# The intrinsic resistivity of pure water

The conductivity $\kappa$ of a liquid is defined by $J=\kappa E$, where $J$ is the current density along an electric field of strength $E$. The resistivity is $\rho=1/\kappa$. Water is called *intrinsic* when all of its ions come from its own self-ionisation,

$$\mathrm{H_2O}\rightleftharpoons\mathrm{H^+}+\mathrm{OH^-}.\tag{1}$$

Both symbols on the right stand for hydrated ions. The subscripts H and OH mark these two ions, $j$ marks any ion, and 0 marks a property of intrinsic water.

## Premises and conventions

A concentration $c_j$ is an amount of substance per volume of solution, and $z_j$ is the signed charge number of the ion. The standard concentration is $c^\circ=1$ mol/L. $F$ is the Faraday constant, $R$ the gas constant and $T$ the absolute temperature.

1. **Bulk state.** The liquid is uniform, at rest and electrically neutral, at fixed temperature and pressure. The region considered contains no wall or electrode.
2. **Equilibrium.** Reaction (1) is at equilibrium, where its net rate is zero.
3. **Ideal dilute solution.** Each ion has the chemical potential $\mu_j=\mu_j^\circ+RT\ln(c_j/c^\circ)$. The water has unit activity, so $\mu_{\rm w}=\mu_{\rm w}^\circ$. The standard potentials and the volume are independent of the ion content.
4. **Independent linear drift.** Ions carry the whole current. Each drifts at a mean speed $u_jE$, with a positive mobility $u_j$ that depends on neither the field nor the concentrations.
5. **Passive field.** The field is steady and uniform, and it changes neither the temperature nor the standard potentials.
6. **Purity.** No ions other than $\mathrm{H^+}$ and $\mathrm{OH^-}$ are present.

## Step 1. Equilibrium fixes a product

> **Predict.** Equilibrium is one condition, and there are two unknown concentrations. Which combination of them does it fix?

Let reaction (1) advance by $d\xi$. This consumes an amount $d\xi$ of water and forms the same amount of each ion. At fixed temperature and pressure the Gibbs energy changes by

$$dG=(\mu_{\rm H}+\mu_{\rm OH}-\mu_{\rm w})\,d\xi.$$

Insert the chemical potentials of premise 3 and collect the standard terms in $\Delta G^\circ=\mu_{\rm H}^\circ+\mu_{\rm OH}^\circ-\mu_{\rm w}^\circ$. The two logarithms add to give the logarithm of a product:

$$\frac{dG}{d\xi}=\Delta G^\circ+RT\ln\frac{c_{\rm H}c_{\rm OH}}{(c^\circ)^2}.\tag{2}$$

At equilibrium this derivative is zero. Solving for the logarithm and exponentiating gives

$$c_{\rm H}c_{\rm OH}=K_{\rm w}(c^\circ)^2,\qquad K_{\rm w}=e^{-\Delta G^\circ/RT}.\tag{3}$$

Equilibrium therefore fixes the product of the concentrations. The ionic product $K_{\rm w}$ is a pure number that depends on temperature and pressure. Premise 6 was not used, so equation (3) also holds when other ions are present.

## Step 2. Neutrality fixes each concentration

> **Predict.** Which premise supplies the second equation? Will the exponent in the ion concentration contain all of $\Delta G^\circ$ or a fraction of it?

The charge density is $F\sum_j z_jc_j$, and premise 1 sets it to zero. By premise 6 the sum has two terms, so $c_{\rm H}=c_{\rm OH}$. Call the common value $c_0$. Equation (3) becomes $c_0^2=K_{\rm w}(c^\circ)^2$, whose positive root is

$$c_0=c^\circ\sqrt{K_{\rm w}}=c^\circ e^{-\Delta G^\circ/2RT}.\tag{4}$$

The exponent contains half of $\Delta G^\circ$ because one reaction event creates two ions.

> **Predict.** Suppose a purifier removed every ion, including these two. If $\Delta G^\circ$ is large and positive, could the ion-free liquid be the equilibrium state?

Let both ions have a trial concentration $c$, and let $g(c)$ be the Gibbs energy per volume, counted from the ion-free state. In a volume $V$ we have $d\xi=V\,dc$, so equation (2) gives

$$\frac{dg}{dc}=\Delta G^\circ+2RT\ln\frac{c}{c^\circ}.$$

Integrate from zero, using $c\ln c\to0$ as $c\to0$:

$$g(c)=c\,\Delta G^\circ+2RTc\left(\ln\frac{c}{c^\circ}-1\right).$$

The slope tends to $-\infty$ as $c\to0$ for any finite $\Delta G^\circ$, so forming the first ions lowers the Gibbs energy. The second derivative, $2RT/c$, is positive, which makes $c_0$ the single minimum. There $\Delta G^\circ+2RT\ln(c_0/c^\circ)=0$, and hence $g(c_0)=-2RTc_0$. The ion-free liquid lies above this minimum and is not in equilibrium. Purification cannot leave equilibrated water with fewer ions than equation (4) prescribes.

## Step 3. From drift to conductivity

> **Predict.** The two ions are equally numerous and drift in opposite directions. Do their currents subtract or add?

Let the field point along $+x$. A cation drifts with the field and an anion against it, so by premise 4 the signed velocity is

$$v_j=\frac{z_j}{|z_j|}\,u_jE.$$

In a time $dt$, the ions that cross an area $A$ normal to $x$ are those within a distance $|v_j|\,dt$ upstream of it. Their amount is $c_jA|v_j|\,dt$, so the signed flux per area is $c_jv_j$. The concentrations are uniform, so diffusion adds nothing to it.

One mole of the ion carries the charge $z_jF$. Multiply each flux by this charge and sum, using $z_j^2/|z_j|=|z_j|$:

$$J=\sum_j z_jF\,c_jv_j=F\sum_j|z_j|\,u_jc_j\,E.$$

Every term is positive. For an anion both the charge and the velocity change sign, so its current adds to that of the cations.

Define the molar ionic conductivity $\lambda_j=|z_j|Fu_j$, counted per mole of ions. Comparison with $J=\kappa E$ gives

$$\kappa=\sum_j\lambda_jc_j.\tag{5}$$

By premise 4 each $\lambda_j$ is independent of the concentrations, so $\kappa$ is linear in each of them.

## Step 4. The current leaves the composition unchanged

> **Predict.** The field keeps carrying ions out of every small volume. Must the concentrations fall below $c_0$ while the current flows?

Let $r$ be the net rate of reaction (1) per volume. The amount of either ion in a thin slab changes through the difference between the fluxes at its two faces and through the reaction:

$$\frac{\partial c_j}{\partial t}=-\frac{\partial(c_jv_j)}{\partial x}+r.$$

Try the uniform state $c_{\rm H}=c_{\rm OH}=c_0$. The field and the mobilities are uniform, so $c_jv_j$ does not depend on $x$, and as many ions enter the slab as leave it. By premise 5 the field does not change $K_{\rm w}$, so this composition is still the equilibrium one and $r=0$. Both terms on the right vanish. The charge density is zero as well, which agrees with a uniform field by Gauss's law.

The equilibrium composition is thus a steady state in the presence of the current, and it may be inserted into equation (5).

## Step 5. The intrinsic resistivity

> **Predict.** Combine equations (4) and (5). By what factor does the resistivity change if $K_{\rm w}$ is divided by four at fixed mobilities?

The sum in equation (5) has two terms with the common factor $c_0$. With the abbreviation $\Lambda=\lambda_{\rm H}+\lambda_{\rm OH}$, the conductivity is $\kappa_0=\Lambda c_0$, and

$$\boxed{\kappa_0=c^\circ\sqrt{K_{\rm w}}\,(\lambda_{\rm H}+\lambda_{\rm OH}),\qquad\rho_0=\frac{1}{\kappa_0}.}\tag{6}$$

This is the intrinsic resistivity under premises 1 to 6. Dividing $K_{\rm w}$ by four halves $c_0$ and doubles $\rho_0$.

The fraction of the current carried by an ion is its transport number. The common concentration cancels from these fractions, leaving

$$t_{\rm H}=\frac{\lambda_{\rm H}}{\Lambda},\qquad t_{\rm OH}=\frac{\lambda_{\rm OH}}{\Lambda},\qquad t_{\rm H}+t_{\rm OH}=1.$$

> **Predict.** The standard concentration is a convention, yet it appears in equation (6). Does the resistivity depend on it?

Replace $c^\circ$ by $kc^\circ$, with $k$ a positive number. The chemical potentials must keep their values, so each ionic $\mu_j^\circ$ rises by $RT\ln k$. Then $\Delta G^\circ$ rises by $2RT\ln k$, and $K_{\rm w}$ is divided by $k^2$. The product $c^\circ\sqrt{K_{\rm w}}$ is unchanged, and so is $\rho_0$.

The factor $c^\circ$ carries the units. With $\lambda_j$ in S cm²/mol, it must be entered as 0.001 mol/cm³ for $\kappa_0$ to come out in S/cm and $\rho_0$ in Ω cm.

## Step 6. The dependence on temperature

> **Predict.** Temperature acts on both the number of ions and their mobilities. With what weights do the two effects enter the slope of $\ln\rho_0$?

At fixed pressure, define the molar energies

$$Q=RT^2\frac{d\ln K_{\rm w}}{dT},\qquad W_j=RT^2\frac{d\ln\lambda_j}{dT}.$$

These are definitions, so $Q$ and $W_j$ may themselves vary with temperature. The logarithm of equation (6) is $\ln\rho_0=-\tfrac12\ln K_{\rm w}-\ln\Lambda$, apart from a constant. The derivative of the first term is $-Q/2RT^2$. For the second, use $d\lambda_j/dT=\lambda_jW_j/RT^2$:

$$\frac{d\ln\Lambda}{dT}=\frac{\lambda_{\rm H}W_{\rm H}+\lambda_{\rm OH}W_{\rm OH}}{\Lambda RT^2}.$$

Adding the two contributions and inserting the transport numbers gives

$$\frac{d\ln\rho_0}{dT}=-\frac{\tfrac12Q+t_{\rm H}W_{\rm H}+t_{\rm OH}W_{\rm OH}}{RT^2}.\tag{7}$$

The ionisation energy $Q$ enters with weight one half, and each mobility enters with the share of the current that its ion carries. If all three energies are positive, cooling raises $\rho_0$. A value of the intrinsic resistivity then belongs to one stated temperature.

## Step 7. Admitting foreign ions

Now replace premise 6. Foreign ions are present at prescribed concentrations, and they neither take up nor release protons. By premises 3 and 4 they leave $K_{\rm w}$ and every $\lambda_j$ unchanged. Assume also that the proton is the faster of the two water ions, so that $\delta=\lambda_{\rm H}-\lambda_{\rm OH}$ is positive.

> **Predict.** Every foreign ion adds a positive term to equation (5). Does it follow that the conductivity must exceed $\kappa_0$?

It does not follow from that alone, because $c_{\rm H}$ and $c_{\rm OH}$ can shift. Define two sums over the foreign ions, their net charge concentration and their own conductivity:

$$b=\sum_{\rm foreign}z_jc_j,\qquad\kappa_{\rm f}=\sum_{\rm foreign}\lambda_jc_j.$$

Neutrality now reads $c_{\rm OH}-c_{\rm H}=b$, while equation (3) still reads $c_{\rm H}c_{\rm OH}=c_0^2$. Eliminating $c_{\rm OH}$ gives $c_{\rm H}^2+bc_{\rm H}-c_0^2=0$. The two roots have a negative product, so one of them is positive, and it gives

$$c_{\rm H}=\sqrt{c_0^2+\frac{b^2}{4}}-\frac b2,\qquad c_{\rm OH}=\sqrt{c_0^2+\frac{b^2}{4}}+\frac b2.\tag{8}$$

Insert these into equation (5). The square roots collect the factor $\Lambda$, and the terms in $b$ collect the factor $-\delta/2$:

$$\kappa=\Lambda\sqrt{c_0^2+\frac{b^2}{4}}-\frac{\delta}{2}\,b+\kappa_{\rm f}.\tag{9}$$

As all foreign concentrations go to zero, so do $b$ and $\kappa_{\rm f}$, and $\rho$ tends to $\rho_0$. The intrinsic resistivity is therefore the limit of complete purification.

If $b\le0$, the first term of equation (9) is at least $\kappa_0$, the second is non-negative and the third is positive. Hence **$\rho_0$ is a ceiling for every mixture with $b\le0$**. This covers a fully dissociated salt MX of singly charged ions, for which $b=0$, and a fully dissociated acid HX, for which $b=-c_{\rm X}$.

For the salt at concentration $c_{\rm s}$, equation (9) reduces to $\kappa=\kappa_0+(\lambda_{\rm M}+\lambda_{\rm X})c_{\rm s}$. The resistivity lies a fraction $f$ below $\rho_0$ when $\kappa=\kappa_0/(1-f)$, that is, when

$$c_{\rm s}=\frac{f}{1-f}\,\frac{\kappa_0}{\lambda_{\rm M}+\lambda_{\rm X}}.\tag{10}$$

## Step 8. A trace of base

> **Predict.** A fully dissociated base MOH adds $\mathrm{M^+}$ and $\mathrm{OH^-}$ but suppresses $\mathrm{H^+}$. How slow must $\mathrm{M^+}$ be for the first trace of base to lower the conductivity?

Here $b=c_{\rm M}$ is positive and $\kappa_{\rm f}=\lambda_{\rm M}b$. To first order in $b$, equation (8) shows that each mole of base removes half a mole of protons and adds half a mole of hydroxide. With the mole of $\mathrm{M^+}$ included, the initial slope is $d\kappa/db=\lambda_{\rm M}-\delta/2$. It is negative when

$$\lambda_{\rm M}<\tfrac12(\lambda_{\rm H}-\lambda_{\rm OH}).\tag{11}$$

To follow the whole curve, divide equation (9) by $\kappa_0=\Lambda c_0$:

$$\frac{\kappa}{\kappa_0}=\sqrt{1+y^2}-sy,\qquad y=\frac{b}{2c_0},\qquad s=\frac{\delta-2\lambda_{\rm M}}{\Lambda}.$$

Condition (11) is the statement $s>0$, and $s<1$ because $\delta<\Lambda$. If $s\le0$, the conductivity rises with $y$ from the start. If $s>0$, set the derivative to zero, which gives $y/\sqrt{1+y^2}=s$, or $y=s/\sqrt{1-s^2}$. The second derivative, $(1+y^2)^{-3/2}$, is positive, so this is the minimum.

At that point $\sqrt{1+y^2}=1/\sqrt{1-s^2}$, so $\kappa/\kappa_0=(1-s^2)/\sqrt{1-s^2}=\sqrt{1-s^2}$. The resistivity has a peak whose position and height are

$$b_{\rm p}=\frac{2c_0s}{\sqrt{1-s^2}},\qquad\rho_{\rm p}=\frac{\rho_0}{\sqrt{1-s^2}}>\rho_0.\tag{12}$$

> **Predict.** Does a resistivity equal to $\rho_0$ prove that no foreign ions are present?

Set $\kappa=\kappa_0$, so that $\sqrt{1+y^2}=1+sy$. Squaring gives $y^2(1-s^2)=2sy$. For $s>0$ this has, besides $y=0$, the positive root $y=2s/(1-s^2)$. Water with the base concentration

$$b_{\rm r}=\frac{4c_0s}{1-s^2}\tag{13}$$

has the same resistivity as intrinsic water. The value $\rho_0$ by itself is therefore no proof of purity.

## Step 9. A ceiling for every mixture

> **Predict.** The product $c_{\rm H}c_{\rm OH}$ is fixed. Can any choice of foreign ions make the conductivity arbitrarily small?

Since $\kappa_{\rm f}\ge0$, the conductivity is at least the part carried by the two water ions. Complete the square in that part, using $c_{\rm H}c_{\rm OH}=c_0^2$:

$$\lambda_{\rm H}c_{\rm H}+\lambda_{\rm OH}c_{\rm OH}=\left(\sqrt{\lambda_{\rm H}c_{\rm H}}-\sqrt{\lambda_{\rm OH}c_{\rm OH}}\right)^2+2c_0\sqrt{\lambda_{\rm H}\lambda_{\rm OH}}.$$

The square is non-negative, so $\kappa\ge2c_0\sqrt{\lambda_{\rm H}\lambda_{\rm OH}}$. Taking reciprocals gives a bound for any mixture that obeys premises 1 to 5:

$$\rho\le\rho_{\max}=\frac{\rho_0}{2\sqrt{t_{\rm H}t_{\rm OH}}}.\tag{14}$$

As $\lambda_{\rm M}\to0$, the quantity $1-s^2$ tends to $1-\delta^2/\Lambda^2=4t_{\rm H}t_{\rm OH}$, so the peak in equation (12) approaches $\rho_{\max}$. No smaller bound can therefore hold for all positive values of $\lambda_{\rm M}$.

## Numerical illustration: cold make-up water

Represent make-up water at 5 °C, or $T=$ 278.15 K, by a model liquid that obeys premises 1 to 5. All parameters in the table are assumed round values for this temperature, and every result below belongs to the model.

| Parameter | Assumed value |
|---|---|
| $K_{\rm w}$ | 2 × 10⁻¹⁵ |
| $\lambda_{\rm H}$ | 250 S cm²/mol |
| $\lambda_{\rm OH}$ | 140 S cm²/mol |
| $\lambda_{\rm M}$ | 30 S cm²/mol |
| $\lambda_{\rm X}$ | 50 S cm²/mol |
| $Q$ | 60 kJ/mol |
| $W_{\rm H}$ | 12 kJ/mol |
| $W_{\rm OH}$ | 15 kJ/mol |

> **Predict.** Estimate $c_0$ in mol/cm³, multiply by $\Lambda$ and invert. What resistivity do you expect with no foreign ions?

Equation (4) gives $c_0=$ 4.47 × 10⁻⁸ mol/L, which is 4.47 × 10⁻¹¹ mol/cm³. With $\Lambda=$ 390 S cm²/mol, equation (6) gives $\kappa_0=$ 1.74 × 10⁻⁸ S/cm. The intrinsic resistivity of the model is

**$\rho_0=$ 57.3 MΩ cm.**

Protons carry 64.1 % of the current. By equation (7), $\rho_0$ falls on warming at a local rate of 6.7 % per kelvin. By equation (10), a salt concentration of 2.2 × 10⁻⁹ mol/L lowers the resistivity by 1 % at fixed temperature.

> **Predict.** Add equal concentrations of the salt MX, the acid HX and the base MOH to three separate samples. Rank their resistivities against $\rho_0$.

Here $\delta/2=$ 55 S cm²/mol exceeds $\lambda_{\rm M}$, so condition (11) is met, with $s=$ 0.128. Equation (12) puts the peak at $b_{\rm p}=$ 1.16 × 10⁻⁸ mol/L. With each solute at this concentration, equations (8) and (9) give:

| Solute | $c_{\rm H}/c_0$ | $c_{\rm OH}/c_0$ | $\rho$ in MΩ cm |
|---|---|---|---|
| Acid HX | 1.14 | 0.879 | 53.2 |
| Salt MX | 1 | 1 | 54.4 |
| None | 1 | 1 | 57.3 |
| Base MOH | 0.879 | 1.14 | 57.8 |

The acid and the salt lower the resistivity, while the base raises it by 0.83 %. By equation (13), further base brings it back to $\rho_0$ at $b_{\rm r}=$ 2.33 × 10⁻⁸ mol/L. By equation (14), no mixture of foreign ions can raise the resistivity of this model water at 5 °C above $\rho_{\max}=$ 59.8 MΩ cm.

The plot below shows the resistivity from equation (9) against the concentration of each solute, added alone to the model water at 5 °C with the assumed parameters held fixed. The acid and the salt lower $\rho$ from the first trace. The base first raises it to a shallow peak at $b_{\rm p}$, which stays under $\rho_{\max}$, and takes it below $\rho_0$ only beyond $b_{\rm r}$.

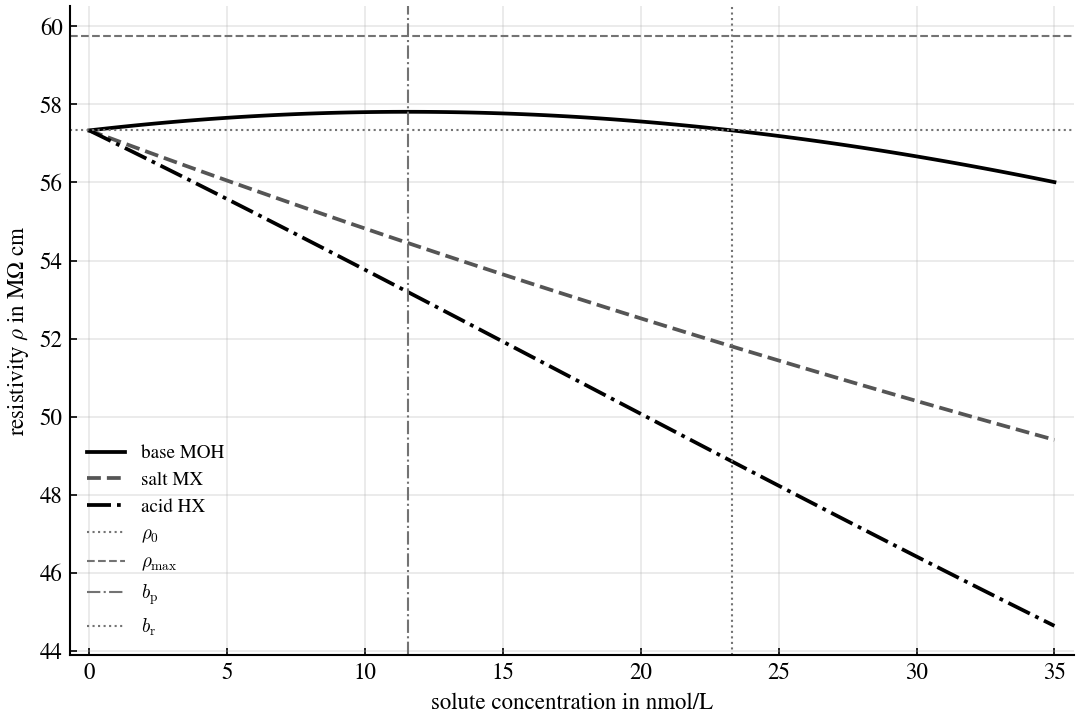

